Lot, wafer and site variance of the sheet resistance of sputtered TiN films

PROBLEM

A model sputtering process deposits TiN films on wafers that are grouped in lots. From this process a = 5 lots are drawn at random, and b = 2 wafers are drawn at random from each lot. On each wafer the sheet resistance is read at n = 3 sites, chosen at random anew for that wafer. The design is balanced: every lot supplies the same number of wafers and every wafer the same number of readings, N = abn = 30 in all. It is also nested: equal wafer numbers in different lots, or equal site numbers on different wafers, imply no connection.

The readings below are made up for the exercise. Sheet resistance is given in Ω, "per square" being a pure number, so variances are in Ω².

Lot   Wafer   Site 1 (Ω)   Site 2 (Ω)   Site 3 (Ω)
1     1       48.1         48.9         48.5
1     2       49.2         50.1         49.8
2     1       52.6         51.5         51.9
2     2       50.9         51.2         51.5
3     1       47.3         48.2         47.3
3     2       48.7         48.0         48.5
4     1       51.3         50.2         51.2
4     2       49.0         49.5         49.4
5     1       50.1         50.9         51.1
5     2       52.2         51.3         51.6

Take the reading at site k of wafer j in lot i to be

y_ijk = μ + L_i + W_ij + ε_ijk.   (1)

Here μ is the fixed process mean, L_i the departure of the lot from μ, W_ij the departure of the wafer from its lot, and ε_ijk the departure of the reading from its wafer, reading error included. All these random terms are mutually independent and have mean zero. Their variances σ_L², σ_W² and σ_E² are positive, finite and the same throughout the respective level.

(a) Find the expected mean squares of the three levels and unbiased estimators of the three variances.

(b) Evaluate the estimates and their shares in the variance of a single reading.

(c) Find the standard error of the grand mean. Compare it with the value obtained by treating the N readings as independent.

(d) The level μ + L of a further lot is to be estimated from M = 6 readings, spread equally over some number of wafers. Find the best allocation.

(e) Assuming in addition that the random terms are normal, find the standard errors of the three estimates. Give a lower bound on the number of lots needed to estimate σ_L² with a relative standard deviation of 20 %.

RESULT

Write ȳ_ij for a wafer mean, ȳ_i for a lot mean and ȳ for the grand mean. E[ ] denotes expectation and Var variance; a standard error is the square root of an estimated variance of an estimator. The sums of squares and their degrees of freedom ν are defined by

SS_site = Σ_ijk (y_ijk − ȳ_ij)²,   ν_site = ab(n − 1),
SS_wafer = n Σ_ij (ȳ_ij − ȳ_i)²,   ν_wafer = a(b − 1),
SS_lot = bn Σ_i (ȳ_i − ȳ)²,   ν_lot = a − 1.   (2)

Each mean square is MS = SS/ν, and its expectation is called θ. For model (1) in a balanced design with a, b, n ≥ 2, whatever the shapes of the distributions,

θ_site = E[MS_site] = σ_E²,
θ_wafer = E[MS_wafer] = σ_E² + nσ_W²,
θ_lot = E[MS_lot] = σ_E² + nσ_W² + bnσ_L².   (3)

Successive differences give unbiased estimators of σ_E², σ_W² and σ_L²:

v_E = MS_site,
v_W = (MS_wafer − MS_site)/n,
v_L = (MS_lot − MS_wafer)/(bn).   (4)

For the given readings v_E = 0.210 Ω², v_W = 0.558 Ω² and v_L = 1.891 Ω². Under normality their standard errors are 0.066 Ω², 0.40 Ω² and 1.6 Ω². The grand mean is 50.00 Ω with a standard error of 0.66 Ω. The best allocation in (d) is one site on each of 6 wafers, and the precision asked for in (e) requires more than 51 lots.

SOLUTION

(a) Expected mean squares

The proof applies one lemma at each of the three levels.

Lemma. If x_1, …, x_m are independent, with a common mean and a common variance σ², their average x̄ satisfies

Var(x̄) = σ²/m,   E[Σ_r (x_r − x̄)²] = (m − 1)σ².   (5)

Proof. Variances of independent terms add, so Var(x̄) = mσ²/m² = σ²/m. Subtracting the common mean from every x_r leaves the deviations x_r − x̄ unchanged, so that mean may be set to zero. Then Σ_r (x_r − x̄)² = Σ_r x_r² − m x̄² has the expectation mσ² − m(σ²/m) = (m − 1)σ².

Site level. Let e_ij be the average of the n terms ε_ijk of one wafer. All readings on that wafer contain the same μ + L_i + W_ij, so

y_ijk − ȳ_ij = ε_ijk − e_ij.

By the lemma with m = n, each of the ab wafers contributes (n − 1)σ_E² to the expected sum of squares. Hence E[SS_site] = ab(n − 1)σ_E², and division by ν_site gives the first line of (3).

Wafer level. Put U_ij = W_ij + e_ij, so that ȳ_ij = μ + L_i + U_ij. Different U_ij are built from different random terms and are therefore independent. They have mean zero and

Var(U_ij) = σ_W² + σ_E²/n.

Let Ū_i be their average over the b wafers of lot i. The lot term cancels within a lot, leaving ȳ_ij − ȳ_i = U_ij − Ū_i. The lemma with m = b, applied to each of the a lots, gives

E[SS_wafer] = n · a(b − 1)(σ_W² + σ_E²/n).

Division by ν_wafer gives the second line of (3).

Lot level. The lot means ȳ_i = μ + L_i + Ū_i are independent, with the common mean μ and the variance

Var(ȳ_i) = σ_L² + σ_W²/b + σ_E²/(bn).   (6)

The lemma with m = a gives

E[SS_lot] = bn(a − 1)[σ_L² + σ_W²/b + σ_E²/(bn)].

Division by ν_lot gives the third line of (3). The coefficient of each variance in (3) is thus the number of readings that share one value of the corresponding random term: 1 for a site, n for a wafer and bn for a lot.

Estimators. By (3), θ_wafer − θ_site = nσ_W² and θ_lot − θ_wafer = bnσ_L². Expectation is linear, so the quantities (4) have the expectations σ_E², σ_W² and σ_L². This argument takes the differences with their signs: a negative difference is to be kept if the estimator is to remain unbiased.

(b) Numerical estimates

The wafer means and the sums of squared deviations within each wafer, q_ij = Σ_k (y_ijk − ȳ_ij)², are:

Lot   ȳ_i1 (Ω)   ȳ_i2 (Ω)   q_i1 (Ω²)   q_i2 (Ω²)
1     48.50      49.70      0.32        0.42
2     52.00      51.20      0.62        0.18
3     47.60      48.40      0.54        0.26
4     50.90      49.30      0.74        0.14
5     50.70      51.70      0.56        0.42

The grand mean is ȳ = 50.00 Ω. With p_i = Σ_j (ȳ_ij − ȳ_i)², the next level gives:

Lot   ȳ_i (Ω)   p_i (Ω²)   (ȳ_i − ȳ)² (Ω²)
1     49.10     0.72       0.81
2     51.60     0.32       2.56
3     48.00     0.32       4.00
4     50.10     1.28       0.01
5     51.20     0.50       1.44

Summing as in (2),

SS_site = Σ_ij q_ij = 4.20 Ω²,
SS_wafer = 3 × 3.14 Ω² = 9.42 Ω²,
SS_lot = 6 × 8.82 Ω² = 52.92 Ω².

These three add up to the total sum of squares:

SS_total = Σ_ijk (y_ijk − ȳ)² = SS_site + SS_wafer + SS_lot.   (7)

To prove (7), square the identity y_ijk − ȳ = (y_ijk − ȳ_ij) + (ȳ_ij − ȳ_i) + (ȳ_i − ȳ) and sum. The two cross terms containing the first bracket vanish in the sum over k, and the remaining one vanishes in the sum over j. Direct summation over the readings gives SS_total = 66.54 Ω², in agreement with (7).

The mean squares are

MS_site = 4.20 Ω²/20 = 0.210 Ω²,
MS_wafer = 9.42 Ω²/5 = 1.884 Ω²,
MS_lot = 52.92 Ω²/4 = 13.230 Ω²,

and (4) yields

v_E = 0.210 Ω²,
v_W = (1.884 Ω² − 0.210 Ω²)/3 = 0.558 Ω²,
v_L = (13.230 Ω² − 1.884 Ω²)/6 = 1.891 Ω².

By (1), a single reading has the variance σ_L² + σ_W² + σ_E². Its unbiased estimate is v_L + v_W + v_E = 2.659 Ω², with square root 1.63 Ω. The lots have the largest estimated share, 71.1 %, followed by the wafers with 21.0 % and the sites with 7.9 %.

(c) Standard error of the grand mean

The grand mean has the variance

Var(ȳ) = σ_L²/a + σ_W²/(ab) + σ_E²/(abn) = θ_lot/N.   (8)

Indeed, ȳ is the average of a independent lot means, so its variance is (6) divided by a; comparison with (3) gives the last form. Thus MS_lot/N estimates Var(ȳ) without bias, and the standard error is

√(13.23 Ω²/30) = 0.664 Ω.

Treating the readings as independent would replace MS_lot by the overall sample variance s² = SS_total/(N − 1) = 2.29 Ω². That gives √(s²/N) = 0.277 Ω, smaller by a factor of 2.40.

The shortfall is systematic. By (7), E[SS_total] is the sum of νθ over the three levels, and inserting (2) and (3) gives

E[s²] = σ_E² + [(N − n)/(N − 1)]σ_W² + [(N − bn)/(N − 1)]σ_L².

Both bracketed coefficients are below 1, whereas θ_lot has n and bn in their places. Hence s²/N is biased low as an estimator of Var(ȳ).

(d) Allocation of readings within a lot

Let the further lot be read at n′ sites on each of b′ wafers, with b′n′ = M. The mean of these readings differs from the lot's level μ + L by Ū, the average of b′ independent terms, each of variance σ_W² + σ_E²/n′. By the lemma,

Var(Ū) = σ_W²/b′ + σ_E²/M.   (9)

At fixed M the second term is constant and the first falls as b′ rises, so the minimum lies at b′ = M, n′ = 1. With v_W and v_E in place of the variances:

Wafers b′   Sites n′   Standard error (Ω)
1           6          0.770
2           3          0.560
3           2          0.470
6           1          0.358

(e) Precision of the estimates

For normal random terms,

Var(v_E) = 2θ_site²/ν_site,
Var(v_W) = (2/n²)(θ_wafer²/ν_wafer + θ_site²/ν_site),
Var(v_L) = [2/(bn)²](θ_lot²/ν_lot + θ_wafer²/ν_wafer).   (10)

Proof. By Cochran's theorem, if the variables of the lemma are normal, Σ_r (x_r − x̄)²/σ² has the χ² distribution with m − 1 degrees of freedom and is independent of x̄. Apply this to the ε_ijk of each wafer, of variance θ_site; to the U_ij of each lot, of variance θ_wafer/n; and to the lot means, of variance θ_lot/(bn). Independent χ² variables add to a χ² variable with the summed degrees of freedom, so at each level SS/θ is χ² with ν degrees of freedom.

The theorem also makes SS_site independent of the averages e_ij, and hence of the other two sums taken together. Likewise SS_wafer is independent of the Ū_i, and hence of SS_lot. A χ² variable has variance 2ν, so Var(MS) = (θ/ν)² · 2ν = 2θ²/ν. The variances of independent mean squares add in the differences (4), which gives (10).

Putting each observed mean square in place of its θ gives the standard errors:

Component   Estimate (Ω²)   Standard error (Ω²)   Ratio (%)
Site        0.210           0.066                 32
Wafer       0.558           0.398                 71
Lot         1.891           1.572                 83

For the bound on the number of lots, drop the positive second term in the last line of (10) and use θ_lot > bnσ_L², which follows from (3). Then

√Var(v_L)/σ_L² > √[2/(a − 1)].   (11)

The right side contains neither b nor n. With 5 lots the relative standard deviation of v_L therefore exceeds 70.7 %, however many wafers and sites are read. To bring it down to ρ = 20 %, inequality (11) requires a > 1 + 2/ρ², that is, more than 51 lots.

How close does an actual design come to this bound? The plot shows the relative standard deviation of v_L from (10) against the number of lots, for 2 and for 4 wafers per lot, with n = 3 and the three variances fixed at their estimates. The present design falls from 83 % at 5 lots to the target of 20 % at about 70 lots; doubling the wafers moves the curve toward the bound (11), which meets the target at 51 lots.

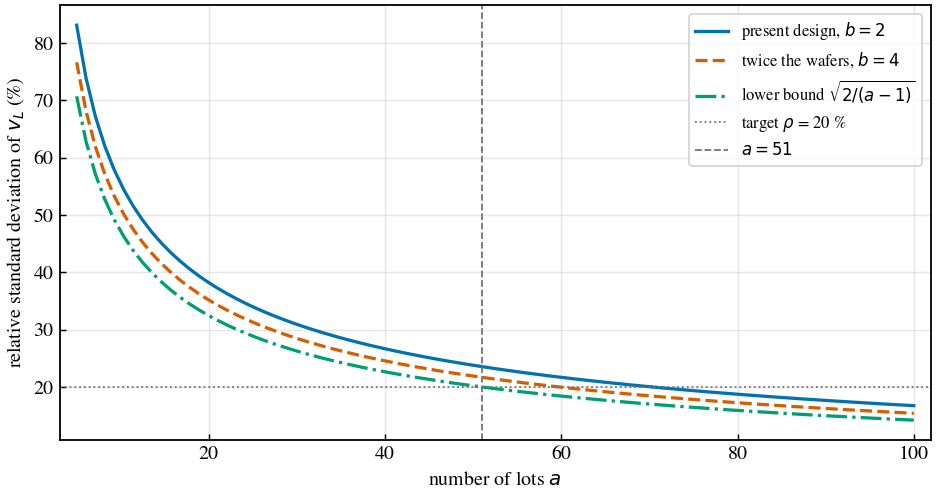

